# Interstitial undersaturation in carbon-rich silicon: limits and scaling

Carbon that leaves a carbon-rich layer as a mobile interstitial species takes excess atoms with it. Self-interstitials flowing in and vacancies flowing out make up the loss. This balance fixes the interstitial saturation $s=C_I/C_I^*$, and through it the diffusivities of arsenic and carbon.

## Premises and notation

$C_I$ and $C_V$ are the concentrations of self-interstitials and vacancies, and $D_I$ and $D_V$ their diffusivities. A star marks a value at point-defect equilibrium. The results hold under six premises.

1. The sample is planar, with depth $x$, and has a uniform temperature and an intrinsic Fermi level. The transport coefficients are constant, and the model contains no clustering or strain.
2. Recombination of interstitials and vacancies is in local equilibrium, so $C_V=C_V^*/s$.
3. Substitutional carbon, of concentration $C_C$, is immobile. It reacts with a self-interstitial to form mobile carbon, in local equilibrium: $C_m=KsC_C\ll C_C$, with $K$ constant. If $D_m$ is the mobile diffusivity and $D_C^*=D_mK$, the carbon flux is $-\partial_x(D_C^*sC_C)$.
4. The defects are quasi-steady: the time derivative of the excess-atom density $C_I+C_m-C_V$ is set to zero.
5. The front surface holds $s=1$ and $C_C=0$, and no net flux of excess atoms crosses the back surface.
6. Arsenic is a tracer: its defect pairs are left out of the flux balance.

## Flux balance and dimensional analysis

Both reactions conserve $C_I+C_m-C_V$, whose flux is

$$J=-\partial_x\left(D_IC_I^*\,s+D_C^*C_C\,s-\frac{D_VC_V^*}{s}\right).$$

Premise 4 makes $J$ independent of depth, and premise 5 makes it zero. The bracket therefore keeps its surface value $D_IC_I^*-D_VC_V^*$.

The three transport products all have the dimension (length × time)$^{-1}$, so $s$ depends on two ratios:

$$r=\frac{D_C^*C_C}{D_IC_I^*}=\frac{C_C}{C_0},\qquad v=\frac{D_VC_V^*}{D_IC_I^*}.$$

Here $C_0=D_IC_I^*/D_C^*$ is the concentration scale. Layer thickness and anneal time enter through the local value of $C_C$. The balance becomes

$$rs=(1-s)+v\left(\frac1s-1\right).\tag{1}$$

The three terms are the carbon outflow, the interstitial inflow and the vacancy outflow, each integrated between the surface and the depth considered, in units of $D_IC_I^*$. Multiplying by $s$ gives

$$(1+r)s^2-(1-v)s-v=0.$$

For $v>0$ the roots have opposite signs, and the positive one is

$$s=\frac{1-v+\sqrt{(1+v)^2+4vr}}{2(1+r)}.\tag{2}$$

Its inverse is

$$r=\left(\frac1s-1\right)\left(1+\frac vs\right).\tag{3}$$

Both factors are positive and decreasing on $0<s<1$, so $s$ falls monotonically from 1 toward 0 as $r$ grows.

## Limits and leading corrections

**Small $r$.** With $s=1-\delta$, equation (3) reads $r=(1+v)\delta+(1+2v)\delta^2+\dots$ Inverting the series gives

$$s=1-\frac{r}{1+v}+\frac{(1+2v)\,r^2}{(1+v)^3}+O(r^3).\tag{4}$$

The expansion parameter $r/(1+v)$ compares carbon transport with the sum of the two defect products.

**Large $r$.** For $r\gg(1+v)^2/4v$, a bound that is at least 1, both the square root and the denominator of (2) can be expanded:

$$s=\sqrt{\frac vr}\left[1+\frac{1-v}{2\sqrt{vr}}+\frac{1-6v+v^2}{8vr}+O(r^{-3/2})\right].\tag{5}$$

The leading term is $\sqrt{D_VC_V^*/(D_C^*C_C)}$. The interstitial product has cancelled, so the undersaturation is vacancy-limited. The first correction has a tenth of the magnitude of the leading term at $r_{10}=25(1-v)^2/v$. It vanishes at $v=1$, where (2) reduces to $s=(1+r)^{-1/2}$.

**Small $v$.** At $v=0$, equation (1) gives $s=1/(1+r)$. Differentiating the quadratic at that point gives $\partial s/\partial v=1-s$, so

$$s=\frac{1+vr}{1+r}+O(v^2).$$

The relative correction is $vr$, so the law $s\simeq1/r$ requires $1\ll r\ll1/v$. The limits $v\to0$ and $r\to\infty$ do not commute: $rs$ tends to 1 if $v$ is set to zero first, but grows as $\sqrt{vr}$ for any fixed $v>0$.

**Large $v$.** At fixed $r$, expanding (2) in $1/v$ gives

$$s=1-\frac rv+\frac{r(1+2r)}{v^2}+O(v^{-3}).$$

Vacancy transport thus holds the defects near equilibrium while $r\ll v$.

## Crossovers

Undersaturation reaches $s=1/2$, by (3), at

$$r_{1/2}=1+2v.$$

The vacancy and interstitial terms of (1) stand in the ratio $v/s$. For $v\ge1$ the vacancy term is the larger at every $r>0$. For $v<1$ it takes over at $s=v$, that is, at

$$r_V=\frac{2(1-v)}{v}.$$

Since $r_V-r_{1/2}=(1-2v)(2+v)/v$, a range with $s<1/2$ and a dominant interstitial inflow exists for $v<1/2$.

For extreme $v$, each approach to the vacancy-limited regime collapses onto one curve. Taking $v\to0$ at fixed $y=vr$, or $v\to\infty$ at fixed $\rho=r/v$, in (2) gives respectively

$$\frac sv\to\frac{1+\sqrt{1+4y}}{2y},\qquad s\to\frac{2}{1+\sqrt{1+4\rho}}.$$

The first joins $1/r$ to $\sqrt{v/r}$ around $r\sim1/v$. The second joins 1 directly to $\sqrt{v/r}$ around $r\sim v$.

| Regime | Range | Leading form of $s$ |
|---|---|---|
| Dilute carbon | $r\ll1+v$ | $1-r/(1+v)$ |
| Interstitial-limited | $1\ll r\ll1/v$ | $1/r$ |
| Vacancy-limited | $r\gg\max(v,1/v)$ | $\sqrt{v/r}$ |

## Arsenic with mixed mechanisms

Let interstitials carry a fraction $f$ of the equilibrium arsenic diffusivity and vacancies the rest. Take each contribution as proportional to its defect concentration. Then

$$g=\frac{D_{\rm As}}{D_{\rm As}^*}=fs+\frac{1-f}{s},\qquad g-1=\frac{(1-s)(1-f-fs)}{s}.$$

Inserting (4) and (5) gives, for small and large $r$,

$$g=1+\frac{(1-2f)\,r}{1+v}+\frac{f+(3f-1)v}{(1+v)^3}\,r^2+O(r^3),$$

$$g=(1-f)\left[\sqrt{\frac rv}-\frac{1-v}{2v}\right]+O(r^{-1/2}).$$

For $f\le1/2$, carbon enhances arsenic diffusion at every $r>0$. For $1/2<f<1$, it first retards it, down to $g_{\min}=2\sqrt{f(1-f)}$ at $s=\sqrt{(1-f)/f}$. The factor returns to 1 at $s=(1-f)/f$, which by (3) is

$$r_1=\frac{(2f-1)(1-f+vf)}{(1-f)^2}.$$

This crossover diverges as $f\to1$, where $g=s$. For any $f<1$, the vacancy-limited form $g\simeq f\sqrt{v/r}+(1-f)\sqrt{r/v}$ grows as $C_C^{1/2}$ once $r\gg\max\left(v,\,1/v,\,vf/(1-f)\right)$.

## Carbon diffusivity

The carbon flux is $-D_IC_I^*\,\partial_x(rs)$, so the effective carbon diffusivity is $D_{\rm eff}=D_C^*\,d(rs)/dr$. Differentiating (1) gives $ds/dr=-s/(1+r+v/s^2)$, and hence

$$\frac{D_{\rm eff}}{D_C^*}=\frac{s\,(s^2+v)}{(1+r)s^2+v}.$$

At small $r$ this is $1-2r/(1+v)+O(r^2)$. At large $r$, the first correction in (5) adds a constant to $rs$ and drops out of the derivative, leaving

$$\frac{D_{\rm eff}}{D_C^*}=\frac12\sqrt{\frac vr}\left[1-\frac{1-6v+v^2}{8vr}+\dots\right].$$

For $v=0$ the ratio is $(1+r)^{-2}$. Vacancy transport therefore changes the large-$r$ exponent from $-2$ to $-1/2$.

## Numbers for a model layer

Consider a model of arsenic in carbon-doped silicon at one anneal temperature, with these assumed parameters:

- $D_IC_I^*$ = 10⁵ cm⁻¹ s⁻¹
- $D_VC_V^*$ = 10⁴ cm⁻¹ s⁻¹
- $D_C^*$ = 10⁻¹³ cm²/s
- $f$ = 0.4

All results below belong to this model. It has $v$ = 0.10 and $C_0$ = 1.0 × 10¹⁸ cm⁻³. The saturation falls to one half at $C_C$ = 1.2 × 10¹⁸ cm⁻³, and vacancies take over the balance at 1.8 × 10¹⁹ cm⁻³. The point $r_{10}$ lies at 2.0 × 10²⁰ cm⁻³.

| $C_C$ (cm⁻³) | $r$ | $s$ from (2) | $1/(1+r)$ | $\sqrt{v/r}$ | $g$ | $D_{\rm eff}/D_C^*$ |
|---|---|---|---|---|---|---|
| 10¹⁷ | 0.100 | 0.917 | 0.909 | 1 | 1.02 | 0.842 |
| 10¹⁸ | 1 | 0.542 | 0.500 | 0.316 | 1.32 | 0.311 |
| 10¹⁹ | 10 | 0.145 | 0.0909 | 0.100 | 4.21 | 0.0530 |
| 10²⁰ | 100 | 0.0362 | 0.00990 | 0.0316 | 16.6 | 0.0158 |

In the last row, the leading term of (5) lies 13 % below the root (2), and adding the first correction leaves it 0.31 % below. Setting $v=0$ in the balance would make $s$ too small by a factor of 3.66 and would give an arsenic enhancement of 60.6 in place of 16.6.

The plot below shows the root (2) and its two approximations against $C_C$, for $v$ = 0.10 and $C_0$ = 1.0 × 10¹⁸ cm⁻³. The saturation stays close to $1/(1+r)$ up to about $r_{1/2}$, then falls more slowly and approaches $\sqrt{v/r}$ from above beyond $r_V$. At this $v$ the two crossovers lie only a factor of 15 apart, too close for a distinct $1/r$ range to develop.

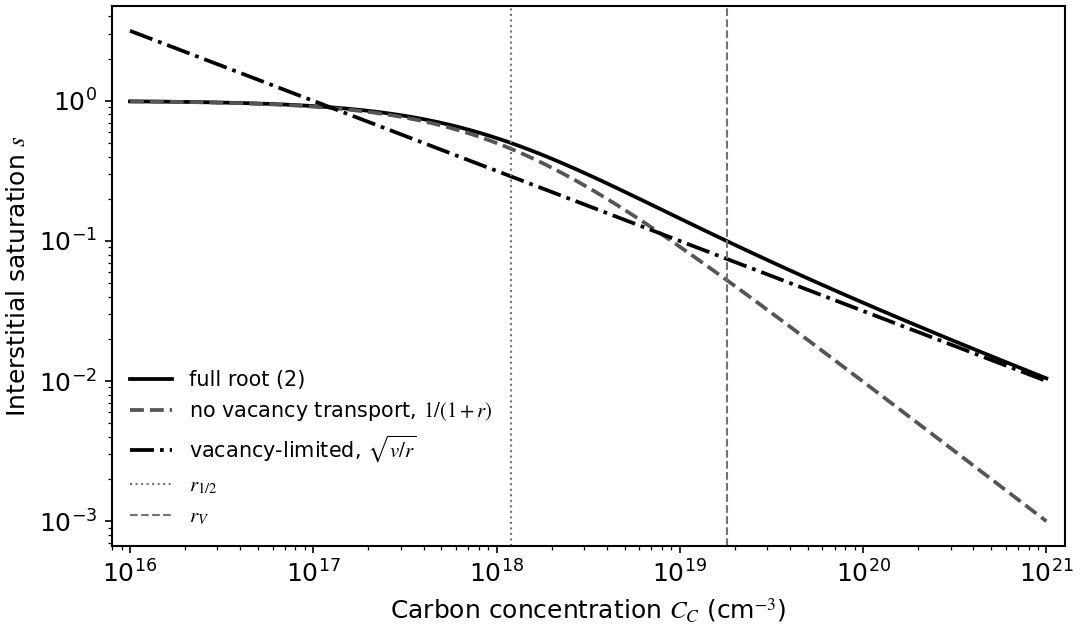

With a second assumed fraction, $f$ = 0.8, the dependence on carbon is no longer monotonic. The factor $g$ falls to 0.80 at $C_C$ = 1.2 × 10¹⁸ cm⁻³, returns to 1 at 4.2 × 10¹⁸ cm⁻³, and reaches 5.55 at 10²⁰ cm⁻³.